# Thinner film or different resist?

Two process lines write patterns with 30 keV helium ions in thin organic resist. Each ion is deflected by atoms on its way down, and the electrons it releases carry the exposure sideways from its track. A model of a carbon-like film gives the root-mean-square (rms) sideways spread from each cause at the film bottom, drawn here to scale as the radius of a circle. The two electron path lengths are assumed values, both resists scatter the ions equally, and rare single deflections above 0.5 rad are left out.

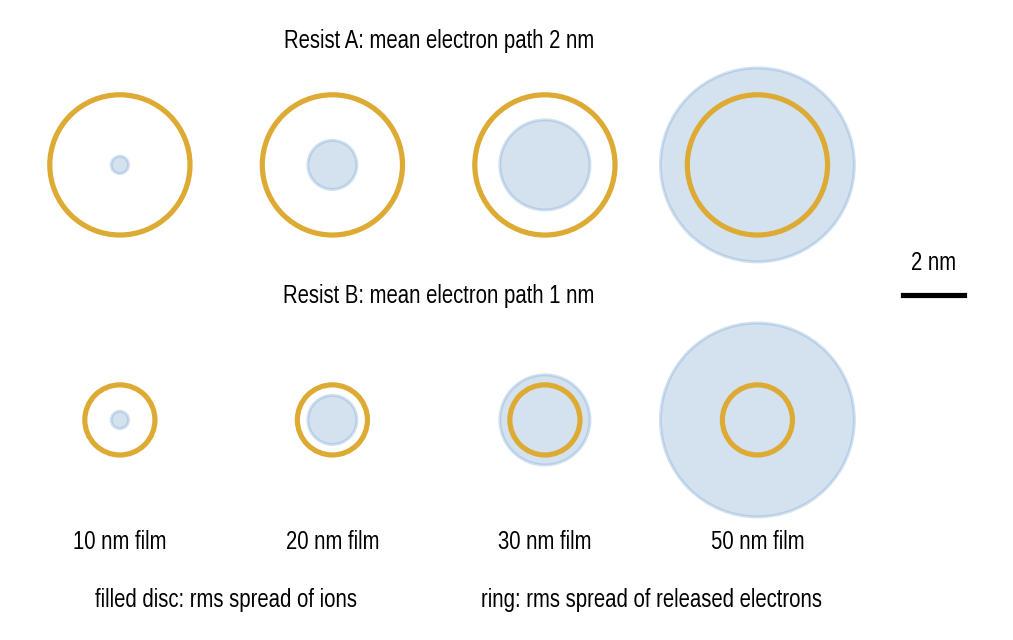

## Exercise

Both lines now use resist A: line 1 at 50 nm thickness, line 2 at 30 nm. The budget allows one change per line:

- **Thin:** keep resist A and make the film 20 nm thinner.
- **Switch:** keep the thickness and use resist B.

Treat the two displacements as independent, and neglect the width of the incoming beam.

1. Which change gives the smaller combined rms blur on each line?
2. Suppose line 2 switches to resist B, but the etch engineers then ask for a thicker film. What is the greatest thickness that keeps the blur no larger than it was with resist A at 30 nm? Obtain the thickness dependence you need from the drawing.

## Solution

**1. Compare areas**

Independent displacements add in square, so the combined blur is

$$r=\sqrt{r_{\rm ion}^2+r_{\rm el}^2},$$

where $r_{\rm ion}$ is the disc radius and $r_{\rm el}$ the ring radius. Each change should therefore be judged by the squared radius it removes, which is proportional to circle area.

*Switch.* In any column, the lower ring has half the radius of the upper one, so switching removes three quarters of the upper ring's squared radius. With 2.3 nm read for the upper ring, this is

$$\tfrac34(2.3)^2\approx4.0\ \text{nm}^2.$$

The saving is the same at every thickness, because the rings don't change along a row.

*Thin, line 1.* The disc shrinks from the 50 nm column to the 30 nm column, from about 3.2 to 1.5 nm in radius:

$$3.2^2-1.5^2\approx8.0\ \text{nm}^2.$$

This is twice the saving from switching. **Line 1 should thin its film.**

*Thin, line 2.* Even if the disc in the 30 nm column vanished completely, the saving would be only $1.5^2\approx2.3$ nm². The small disc that remains at 10 nm makes it slightly less. **Line 2 should switch to resist B**, and no amount of thinning in resist A could match that choice.

**2. Spend the saving on thickness**

First find how the disc grows. Between the last two columns the thickness rises by a factor of $50/30=1.67$, and the radius by $3.2/1.5=2.13$. For a power law $r_{\rm ion}\propto T^n$, with $T$ the film thickness,

$$n=\frac{\ln2.13}{\ln1.67}\approx1.5.$$

This exponent has a simple origin. The mean-square deflection angle accumulates in proportion to the path, while the distance over which a deflection turns into displacement also grows with $T$. The mean-square displacement therefore scales as $T\times T^2=T^3$.

Switching freed 4.0 nm² of squared blur, and the disc may now use it:

$$r_{\rm ion}^2=1.5^2+4.0\approx6.3\ \text{nm}^2,\qquad r_{\rm ion}\approx2.5\ \text{nm}.$$

The permitted thickness is

$$T=30\ \text{nm}\left(\frac{2.5}{1.5}\right)^{2/3}\approx42\ \text{nm}.$$

**Line 2 can specify a film of about 42 nm in resist B.** The reading need not be very fine: since $T$ varies as the cube root of the permitted disc area, a 10% error in that area shifts the thickness by only about 3%.

The same cube root limits the reward. Cutting the electrons' squared spread to a quarter buys line 2 only about 40% more film. Once the disc extends well beyond the ring, as at lower right, a still shorter electron path would buy very little; the useful design variable there is thickness.